# Equal noise in the D-optimal quadratic wafer map

## 1. Model and conventions

- Wafer radius 150 mm, edge exclusion 3 mm: the usable disk has radius $R=$ 147 mm.
- Coordinates $x,y$ are measured from the wafer centre in units of $R$. Put $s=x^2+y^2$, so $0\le s\le 1$. "Edge" means $s=1$, the rim of the usable disk.
- Etch-rate map: a combination of $1,x,y,x^2,xy,y^2$ with six unknown coefficients.
- Readings: independent, unbiased, $n=$ 12 in number.
- A continuous design gives site $i$ a share $w_i\ge 0$ of the readings, with $\sum_i w_i=1$. Shares need not be multiples of $1/n$.
- Prediction variance means the variance of the fitted mean map at a site, without the noise of a new reading.

**Result under equal noise $\sigma^2$.** Put $1/6$ of the readings at the centre and $5/6$ uniformly on the edge circle. This design is D-optimal: it maximises the determinant of the information matrix. Its largest prediction variance is $6\sigma^2/n$, and no design has a smaller largest value.

**Assumption under study: equal noise.** Replace it by

$$\operatorname{Var}(\text{reading})=\sigma_0^2\,v(s),\qquad v(s)=1+\varepsilon s,\qquad \varepsilon\ge 0 .$$

Here $\sigma_0^2$ is the variance at the centre and $\varepsilon$ is the fractional excess at the edge. Independence and the six-term model stay. The fit is weighted least squares with weights $1/v$; section 6 shows what happens without weights.

## 2. A basis that separates centre and edge

Use the equivalent six terms

$$h=(1-s,\; s,\; x,\; y,\; x^2-y^2,\; 2xy)^T .$$

A change of basis multiplies every design's determinant by the same factor and leaves predictions unchanged.

- At the centre: $h=(1,0,0,0,0,0)^T$.
- On the edge at angle $\theta$: $h=(0,1,\cos\theta,\sin\theta,\cos2\theta,\sin2\theta)^T$.

Define the normalised information matrix and variance function

$$M=\sum_i \frac{w_i}{v(s_i)}\,h_ih_i^T,\qquad d(x,y)=h^TM^{-1}h,\qquad \operatorname{Var}(\text{fit})=\frac{\sigma_0^2}{n}\,d .$$

Take share $w$ at the centre and $1-w$ uniformly on the edge. With $a=w$ and $b=(1-w)/(1+\varepsilon)$,

$$M=\operatorname{diag}\!\left(a,\,b,\,\tfrac b2,\,\tfrac b2,\,\tfrac b2,\,\tfrac b2\right).$$

Since $x^2+y^2=s$ and $(x^2-y^2)^2+(2xy)^2=s^2$,

$$d(s)=\frac{(1-s)^2}{a}+\frac{2s+3s^2}{b}. \tag{1}$$

This is convex in $s$, so its maximum lies at an endpoint:

$$d(0)=\frac1w,\qquad d(1)=\frac{5(1+\varepsilon)}{1-w}. \tag{2}$$

**Finite rings.** Products of two entries of $h$ on the edge contain angular harmonics up to order 4. Over $N$ equally spaced sites, harmonics 1 to 4 average to zero when $N\ge5$. Such a ring therefore gives the same $M$ as the uniform circle.

## 3. Where equal noise enters

For any design with invertible information matrix $N$, write $d_N=h^TN^{-1}h$. Then

$$\sum_i w_i\,\frac{d_N(x_i,y_i)}{v(s_i)}=\operatorname{tr}(N^{-1}N)=6. \tag{3}$$

- Equal noise, $v=1$: a weighted mean of $d_N$ equals 6, hence $\max d_N\ge6$. The design with $w=1/6$ has $d(0)=d(1)=6$ and attains the bound.
- Unequal noise: (3) bounds the maximum of $d_N/v$, the prediction variance relative to the local noise. It no longer fixes the least possible maximum of $d_N$ itself.

So the assumption carries the step from "largest determinant" to "smallest worst prediction variance". The determinant part needs its own check.

## 4. The D-optimal design does not move

At $w=1/6$, (1) reads $d(s)=6k(s)$ with

$$k(s)=(1-s)^2+\frac{1+\varepsilon}{5}\,(2s+3s^2).$$

Expanding,

$$v(s)-k(s)=\frac{8+3\varepsilon}{5}\,s(1-s)\;\ge 0. \tag{4}$$

Hence $d(s)/v(s)\le6$ on the whole disk.

Now compare with any other design, with invertible information matrix $N$. Apply $\ln\mu\le\mu-1$ to the six eigenvalues of $M^{-1/2}NM^{-1/2}$:

$$\ln\det N-\ln\det M\le\operatorname{tr}(M^{-1}N)-6=\sum_i w_i\frac{d(s_i)}{v(s_i)}-6\le0 .$$

The $1/6$–$5/6$ design is D-optimal for every $\varepsilon\ge0$. Setting $\varepsilon=0$ proves the equal-noise statement.

What changes is its worst prediction variance. From (2),

$$\max d=6(1+\varepsilon), \tag{5}$$

reached at the edge. The centre stays at 6.

## 5. The first correction to the minimax design

To lower the worst value, move readings from centre to edge. In (2), $d(0)$ falls with $w$ and $d(1)$ rises with $w$, so the larger of the two is least where they are equal:

$$w_*=\frac{1}{6+5\varepsilon}=\frac16-\frac{5\varepsilon}{36}+O(\varepsilon^2),\qquad \max d=D=6+5\varepsilon. \tag{6}$$

**No other design does better.** Let $M$ now belong to $w_*$, so $a=1/D$ and $b=5/D$. Let $B$ be the average of $hh^T$ over this same design, without the factor $1/v$:

$$B=\operatorname{diag}\!\left(w_*,\,q,\,\tfrac q2,\,\tfrac q2,\,\tfrac q2,\,\tfrac q2\right),\qquad q=1-w_*=\frac{5(1+\varepsilon)}{D}.$$

1. $\operatorname{tr}(M^{-1}B)$ is the average of $d$ over centre and edge, where $d=D$. So it equals $D$.
2. Multiplying the diagonal matrices gives
$$h^TM^{-1}BM^{-1}h=\frac{w_*(1-s)^2}{a^2}+\frac{q(2s+3s^2)}{b^2}=D\,k(s)\le D\,v(s),$$
with the last step from (4).
3. For a rival design with invertible information matrix $N$, the matrix $(N^{-1}-M^{-1})N(N^{-1}-M^{-1})$ is positive semidefinite. Expanded, this says that $N^{-1}-2M^{-1}+M^{-1}NM^{-1}$ is positive semidefinite.
4. A maximum is at least an average, so
$$\max d_N\ge\operatorname{tr}(N^{-1}B)\ge2\operatorname{tr}(M^{-1}B)-\operatorname{tr}(M^{-1}BM^{-1}N)\ge2D-D=D .$$
The last trace is $\sum_i w_i\,Dk(s_i)/v(s_i)\le D$.

A design with singular $N$ cannot estimate all six coefficients and is excluded.

**Summary of the correction.**

| | equal noise | edge excess $\varepsilon$ |
|---|---|---|
| D-optimal centre share | $1/6$ | $1/6$ |
| its worst $d$ | $6$ | $6+6\varepsilon$ |
| minimax centre share | $1/6$ | $1/(6+5\varepsilon)$ |
| least possible worst $d$ | $6$ | $6+5\varepsilon$ |

The two criteria part at first order in $\varepsilon$. The D-optimal design exceeds the least possible worst value by $\varepsilon$, in units of $\sigma_0^2/n$.

The D-optimal design is compared with the minimax design through $d$ along a radius, for an assumed edge excess $\varepsilon=$ 0.3, with the equal-noise case, where the two coincide, as reference. The minimax design lowers the edge value from 7.80 to 7.50, but raises the centre value from 6 to 7.50.

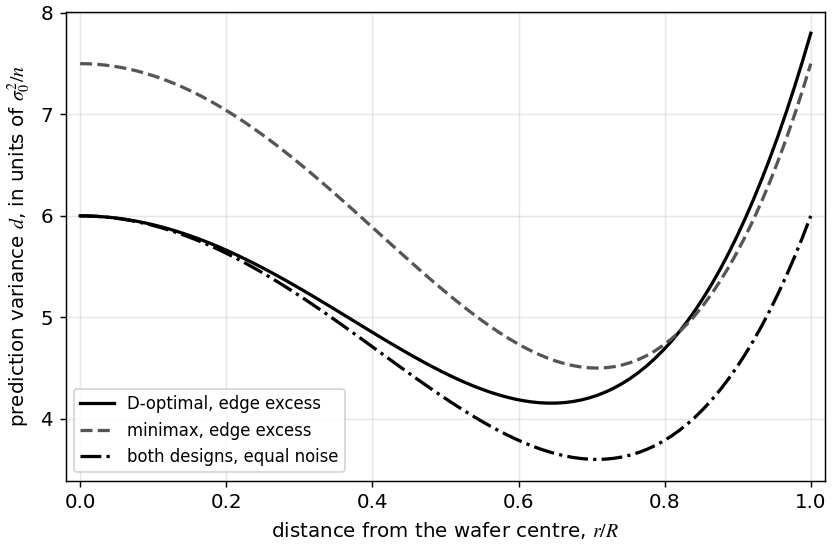

## 6. Does the fit need to know $\varepsilon$?

Not for a centre-plus-ring plan with five or more equally spaced edge sites. In the basis $h$, centre readings involve the coefficient of $1-s$ alone, and edge readings involve the other five alone. The weighted sum of squares splits into two parts with no shared coefficient. Within each part the weight is constant and cancels. Weighted and unweighted least squares give the same map.

The quoted error does depend on $\varepsilon$. Take the plan of two centre readings and ten edge readings.

- Centre residuals: $2-1=1$ degree of freedom, mean square with expectation $\sigma_0^2$.
- Edge residuals: $10-5=5$ degrees of freedom, mean square with expectation $\sigma_0^2(1+\varepsilon)$.
- Pooled over 6 degrees of freedom: expectation $\sigma_0^2\left(1+\tfrac56\varepsilon\right)$.

Inserting the pooled value in $6\sigma^2/n$ understates the edge variance, on average, by the fraction $\varepsilon/[6(1+\varepsilon)]$. Inserting the edge residual mean square gives an unbiased estimate of the edge variance.

## 7. Size in the etch-rate plan

With $n=$ 12, the shares $1/6$ and $5/6$ are whole numbers of readings: two at the centre and ten on the circle of radius 147 mm. Neighbouring edge sites are $2R\sin(\pi/10)=$ 90.9 mm apart.

Model noise: assumed centre standard deviation $\sigma_0=$ 0.05 nm/s and assumed edge excess $\varepsilon=$ 0.3. The results below belong to this model.

| Quantity | Value |
|---|---|
| worst standard error if $\varepsilon$ were 0 | 0.0354 nm/s |
| worst standard error of the 2 + 10 plan | 0.0403 nm/s |
| least possible, continuous design | 0.0395 nm/s |
| minimax number of centre readings, $nw_*$ | 1.60 |

Dropping equal noise raises the worst variance of the plan by 30 % and its worst standard error by 14.0 %.

**Should a centre reading move to the edge?** The number $nw_*$ is not whole. With $m$ centre readings and $n-m\ge5$ equally spaced edge readings, (2) gives

$$d(0)=\frac nm,\qquad d(1)=\frac{5n(1+\varepsilon)}{n-m}.$$

| $m$ | $d(0)$ | $d(1)$ | larger |
|---|---|---|---|
| 1 | 12 | 7.09 | 12 |
| 2 | 6 | 7.80 | 7.80 |
| 3 | 4 | 8.67 | 8.67 |

The plan with $m=2$ wins. The same holds for every $0\le\varepsilon<1$:

- $m=1$ gives at least $d(0)=n$, which is twice 6 and so exceeds $6(1+\varepsilon)$.
- $m\ge3$ leaves fewer edge readings and raises $d(1)$ above $6(1+\varepsilon)$.

**Can another arrangement of the twelve readings help?** Every such arrangement is a design with shares in multiples of $1/n$, so the bound $6+5\varepsilon$ applies to it. The worst variance can fall by at most the fraction

$$1-\frac{6+5\varepsilon}{6+6\varepsilon}=\frac{\varepsilon}{6(1+\varepsilon)},$$

here 3.85 %.

**Conclusion for the setting.** Keep the two centre and ten edge readings. Replace the single guarantee $6\sigma^2/n$ by $6\sigma_0^2/n$ at the centre and $6\sigma_0^2(1+\varepsilon)/n$ at the edge.